## Contact zone at a void on a copper–oxide interface

### Problem

A void at a Cu–SiO₂ interface is modelled as a flat crack of length $2a$ = 10 µm, occupying $|x|<a$ on the plane $y=0$ between two bonded half-spaces. Copper (material 1) fills $y>0$ and the oxide (material 2) fills $y<0$. Both are isotropic and linearly elastic, and they deform in plane strain. A remote tension $\sigma_{yy}=\sigma$ = 100 MPa acts normal to the interface. The crack faces are taken to be free of traction along their whole length, which defines the *open-crack solution*.

The data are as follows.

- Copper has the room-temperature stiffnesses $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (compiled values, Blaschke). Represent it by an isotropic solid with the bulk modulus of the crystal and the Hill shear modulus, the mean of the Voigt and Reuss averages.
- The SiO₂ is represented by a model oxide with an assumed Young's modulus $E_2$ = 70 GPa and an assumed Poisson ratio $\nu_2$ = 0.17.
- The smallest length that the continuum model is meant to resolve is assumed to be $\ell$ = 1 nm.

All results for the interface are those of this model pair.

Write $\delta_x$ and $\delta_y$ for the displacement of the upper face minus that of the lower face, so that $\delta_y<0$ means interpenetration. Going from the crack centre towards a tip, find the first point at which $\delta_y$ changes sign. Its distance $r_c$ from that tip defines the contact zone predicted by the open-crack solution.

**(a)** Derive the displacement jump across the crack under remote tension $\sigma$ and remote shear $\sigma_{xy}=\tau$.

**(b)** Find $r_c$ under pure tension, and its form for a small oscillation index.

**(c)** Evaluate the oscillation index, the central opening and $r_c$.

**(d)** Find $r_c$ at both tips when a shear $\tau$ = 100 MPa is added, and the shear at which the larger zone reaches $\ell$.

### Solution

#### (a) The displacement jump

Let $\mu_j$ and $\nu_j$ be the shear modulus and Poisson ratio of material $j$, and let $\kappa_j=3-4\nu_j$. Without the crack, $\sigma_{yy}=\sigma$ and $\sigma_{xy}=\tau$ throughout. The stress $\sigma_{xx}$ takes in each half-space a uniform value that makes the strain along the interface continuous; it puts no traction on $y=0$. To this state we add a disturbance whose stresses vanish at infinity and which cancels the traction $T=\sigma-i\tau$ on the crack faces.

With $z=x+iy$, describe the disturbance in each half-plane by the Kolosov–Muskhelishvili potentials $\Phi_j(z)$ and $\Psi_j(z)$, and put $\Omega_j=\Phi_j+z\Phi_j'+\Psi_j$. On $y=0$ the traction and the displacement gradient are

$$
t\equiv\sigma_{yy}-i\sigma_{xy}=\Phi_j+\bar\Omega_j,\qquad
2\mu_j\,\frac{\partial}{\partial x}(u_x+iu_y)=\kappa_j\Phi_j-\bar\Omega_j . \tag{1}
$$

Here $\bar\Omega_j(z)=\overline{\Omega_j(\bar z)}$ is analytic in the half-plane opposite to material $j$. We require the stress singularities at the tips to be integrable along the interface.

The traction is continuous across the whole axis, so $\Phi_1-\bar\Omega_2=\Phi_2-\bar\Omega_1$ there. The left side is analytic above the axis and the right side below it. Together they form an entire function that vanishes at infinity, and by Liouville's theorem this function is zero. Hence $\bar\Omega_2=\Phi_1$ and $\bar\Omega_1=\Phi_2$, and (1) gives

$$
t=\Phi_1+\Phi_2,\qquad 2\,\frac{d}{dx}(\delta_x+i\delta_y)=A\Phi_1-B\Phi_2, \tag{2}
$$

with the compliances

$$
A=\frac{\kappa_1}{\mu_1}+\frac{1}{\mu_2},\qquad B=\frac{\kappa_2}{\mu_2}+\frac{1}{\mu_1}. \tag{3}
$$

Define $f=A\Phi_1$ for $y>0$ and $f=B\Phi_2$ for $y<0$. The jump vanishes on the bonded part of the interface, so $f$ is analytic in the plane cut along the crack. On the crack, its limits $f^+$ from above and $f^-$ from below obey

$$
\frac{f^+}{A}+\frac{f^-}{B}=-T,\qquad 2\,\frac{d}{dx}(\delta_x+i\delta_y)=f^+-f^- . \tag{4}
$$

To solve the first of these equations, introduce the **oscillation index** $\varepsilon$ and an auxiliary function $g$:

$$
\varepsilon=\frac{1}{2\pi}\ln\frac{A}{B},\qquad g(z)=(z-a)^{1/2-i\varepsilon}(z+a)^{1/2+i\varepsilon}. \tag{5}
$$

The branch is cut along the crack, with $g/z\to1$ at infinity. On the faces $z-a=(a-x)e^{\pm i\pi}$, so

$$
g^\pm=\pm i\,e^{\pm\pi\varepsilon}\sqrt{a^2-x^2}\left(\frac{a+x}{a-x}\right)^{i\varepsilon}. \tag{6}
$$

Since $e^{2\pi\varepsilon}=A/B$, these limits satisfy $g^+/A+g^-/B=0$. The derivative $g'=(z-2i\varepsilon a)\,g/(z^2-a^2)$ satisfies the same relation, and $g'=1+O(z^{-2})$ at large $z$. Therefore

$$
f(z)=\frac{AB}{A+B}\,T\,\bigl[g'(z)-1\bigr] \tag{7}
$$

meets the traction condition in (4), vanishes at infinity and has integrable singularities. It has no $1/z$ term, so the jump returns to zero at the second tip when it starts from zero at the first.

Integrating the second equation of (4) gives

$$
2(\delta_x+i\delta_y)=\frac{AB}{A+B}\,T\,(g^+-g^-).
$$

Insert (6), use $\cosh\pi\varepsilon=(A+B)/(2\sqrt{AB})$, divide by $2i$ and take the complex conjugate:

$$
\delta_y+i\delta_x=\frac{\sqrt{AB}}{2}\,(\sigma+i\tau)\sqrt{a^2-x^2}\left(\frac{a-x}{a+x}\right)^{i\varepsilon}. \tag{8}
$$

For identical materials with Young's modulus $E$ and Poisson ratio $\nu$, $\varepsilon=0$ and (8) reduces to the elliptical opening $\delta_y=4(1-\nu^2)\sigma\sqrt{a^2-x^2}/E$.

#### (b) Onset of interpenetration under tension

Set $\tau=0$ and take $\varepsilon\neq0$. The opening is then even in $x$. At a distance $r=a-|x|$ from the nearer tip,

$$
\delta_y=\frac{\sqrt{AB}}{2}\,\sigma\sqrt{r(2a-r)}\;\cos\!\left(|\varepsilon|\ln\frac{2a-r}{r}\right). \tag{9}
$$

The argument of the cosine is zero at the centre and grows without bound as $r\to0$. The faces thus pass through an infinite sequence of open and overlapping intervals. The first overlap begins where the argument reaches $\pi/2$, which gives

$$
r_c=\frac{2a}{1+\exp\!\bigl[\pi/(2|\varepsilon|)\bigr]}=\frac{2a\,q}{1+q},\qquad q=\exp\!\left(-\frac{\pi}{2|\varepsilon|}\right). \tag{10}
$$

For small $|\varepsilon|$ we have $q\ll1$, and

$$
\boxed{\,r_c\simeq 2a\exp\!\left(-\frac{\pi}{2|\varepsilon|}\right)} \tag{11}
$$

Expression (11) exceeds (10) by the fraction $q$. For Poisson ratios between 0 and 1/2, $1\le\kappa_j\le3$, and (3) gives $1/3\le A/B\le3$. Then $|\varepsilon|$ is at most $(\ln3)/2\pi$ = 0.175, and $q$ is at most 1.25 × 10⁻⁴.

The stress $\sigma$ multiplies (9) without moving its zeros, so $r_c$ is independent of the size of the tension. Interchanging the two materials reverses the sign of $\varepsilon$ and leaves $r_c$ unchanged.

#### (c) Numerical values

For copper, the bulk modulus and the Voigt and Reuss shear moduli are

$$
K_1=\frac{C_{11}+2C_{12}}{3},\qquad
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.
$$

The data give $K_1$ = 136.9 GPa, $\mu_V$ = 54.8 GPa and $\mu_R$ = 40.1 GPa. With $\mu_1=(\mu_V+\mu_R)/2$, $\nu_1=(3K_1-2\mu_1)/(6K_1+2\mu_1)$ and $\mu_2=E_2/[2(1+\nu_2)]$, the constants are:

| Material | $\mu_j$ (GPa) | $\nu_j$ | $\kappa_j$ |
|---|---|---|---|
| 1, isotropic copper | 47.5 | 0.345 | 1.62 |
| 2, model oxide | 29.9 | 0.17 | 2.32 |

Equation (3) gives $A$ = 0.06758 GPa⁻¹ and $B$ = 0.09861 GPa⁻¹. From (5), $\varepsilon$ = −0.06014.

The opening at the centre is

$\delta_y(0)=\tfrac12\sqrt{AB}\,\sigma a$ = (0.0408 GPa⁻¹)(0.100 GPa)(5000 nm) = 20.4 nm.

The exponent in (11) is $\pi/(2|\varepsilon|)$ = 26.12, so

$r_c\simeq$ (1.00 × 10⁻⁵ m)(4.5 × 10⁻¹²) = **4.5 × 10⁻¹⁷ m**.

This is 4.5 × 10⁻⁸ times $\ell$. Under pure tension the model crack is therefore open at every point farther than $\ell$ from its tips.

Equation (11) also gives $d\ln r_c/d\ln|\varepsilon|=\pi/(2|\varepsilon|)$. A small relative change in the index, such as one caused by a different choice of oxide constants, is magnified 26 times in $r_c$.

#### (d) Added shear

Write $\sigma+i\tau=p\,e^{i\psi}$ with $p>0$ and $|\psi|<\pi/2$, so that the centre of the crack is open. The real part of (8) is

$$
\delta_y=\frac{\sqrt{AB}}{2}\,p\sqrt{a^2-x^2}\;\cos\!\left(\psi+\varepsilon\ln\frac{a-x}{a+x}\right). \tag{12}
$$

Here $\varepsilon<0$, so the argument rises from $\psi$ towards the tip $x=+a$ and falls towards the tip $x=-a$. Setting it equal to $+\pi/2$ and $-\pi/2$, respectively, gives

$$
r_c^{\pm}=\frac{2a}{1+\exp\!\bigl[(\pi/2\mp\psi)/|\varepsilon|\bigr]}\qquad\text{at }x=\pm a . \tag{13}
$$

For $\tau$ = 100 MPa the load angle is $\psi$ = 45°. The zones are $r_c^+$ = **2.1 × 10⁻¹¹ m** and $r_c^-$ = **9.7 × 10⁻²³ m**. Positive shear enlarges the zone at the right tip and shrinks the one at the left tip; at this load both are still smaller than $\ell$.

The larger zone reaches $\ell$ when $r_c^+=\ell$, that is, at

$$
\psi_*=\frac{\pi}{2}-|\varepsilon|\ln\!\left(\frac{2a}{\ell}-1\right). \tag{14}
$$

This gives $\psi_*$ = 58.3°, or a shear $\tau_*=\sigma\tan\psi_*$ = **162 MPa**. Reversing the shear interchanges the two tips. At the given tension, the predicted contact zones of the model void are therefore both smaller than $\ell$ for $|\tau|<\tau_*$.

Equation (13) gives the two zones at any shear, and the figure plots them against $\tau$ on a logarithmic scale for $\sigma$ = 100 MPa and $2a$ = 10 µm. The curves are mirror images that cross at the pure-tension value, 4.5 × 10⁻¹⁷ m, and shear of either sign enlarges one zone and shrinks the other by many orders of magnitude. The larger zone rises above $\ell$ once $|\tau|$ exceeds $\tau_*$ = 162 MPa.

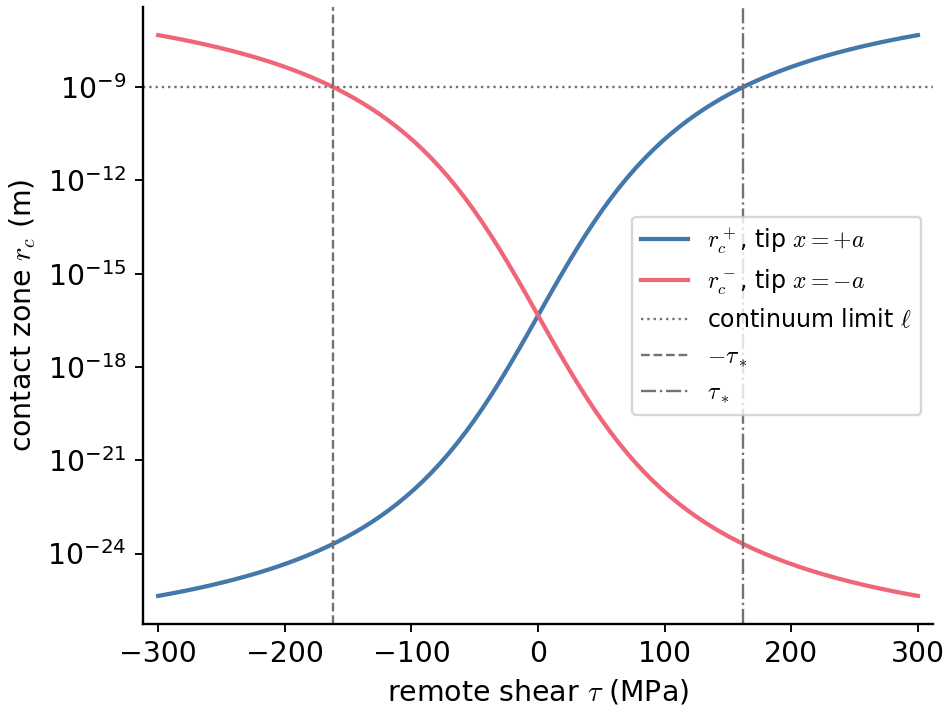

